Suppose you want to read the quantized Hall conductance, 1 in units of $Q^2/h$, from a single calculation, with an error below 0.005. The system is a square lattice of $L\times L$ sites closed into a torus, with a quarter flux quantum per plaquette and non-interacting fermions filling the lowest band. You can set two boundary phases, $\theta_x$ and $\theta_y$, which a particle picks up on going once around in each direction.

In panel (a), the yellow curve is nearly a cosine about the dotted line. It reflects contributions that wind once around the torus, which add up as $A_L(\cos\theta_x+\cos\theta_y)$. With both phases at $\pi/2$, these vanish. What remains winds twice, so it fades with $2L$ instead of $L$. Compare how many decades the two series in panel (c) fall for every four sites added.

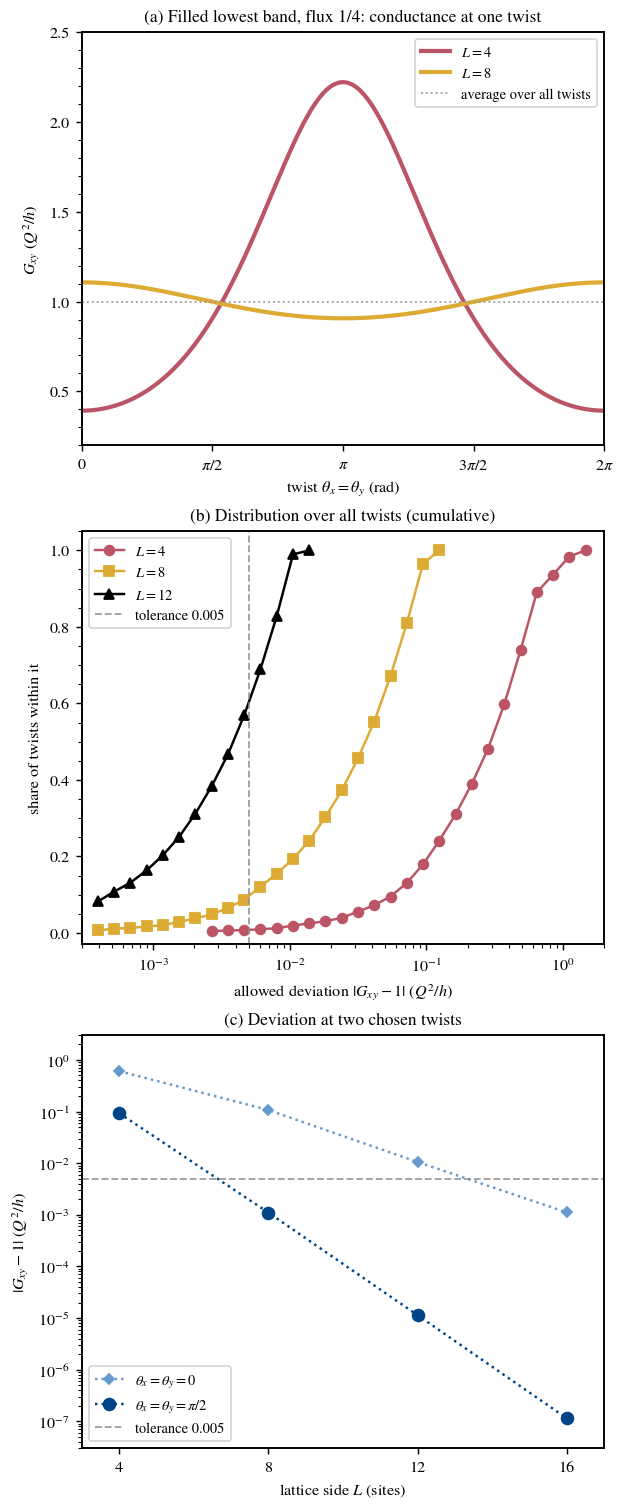

**Prediction: leave $\theta_x$ at $\pi/2$, but set $\theta_y$ back to 0.** One cosine returns to its full value while the other stays zero. The dark blue points should then lose their steep descent. From $L=8$ on, they should run parallel to the light blue ones, lower by a factor of about two. On the logarithmic axis that is a shift of only 0.3 decade. At $L=4$ the factor need not hold, because the red curve in (a) is far from a cosine.

Now apply the shift to the light blue point at $L=12$: it lands almost on the dashed line, leaving no safety margin. At $L=16$ it lands near $6\times10^{-4}$, comfortably below.

**Choice of size**, in steps of four sites:

- **Both phases at $\pi/2$:** take the first dark blue point below the dashed line.
- **Only one phase at $\pi/2$:** take $L=16$, twice that side and four times as many sites.

So setting the second phase is worth far more than setting the first. This rule is for free filled bands; with interactions, the size dependence would have to be checked separately.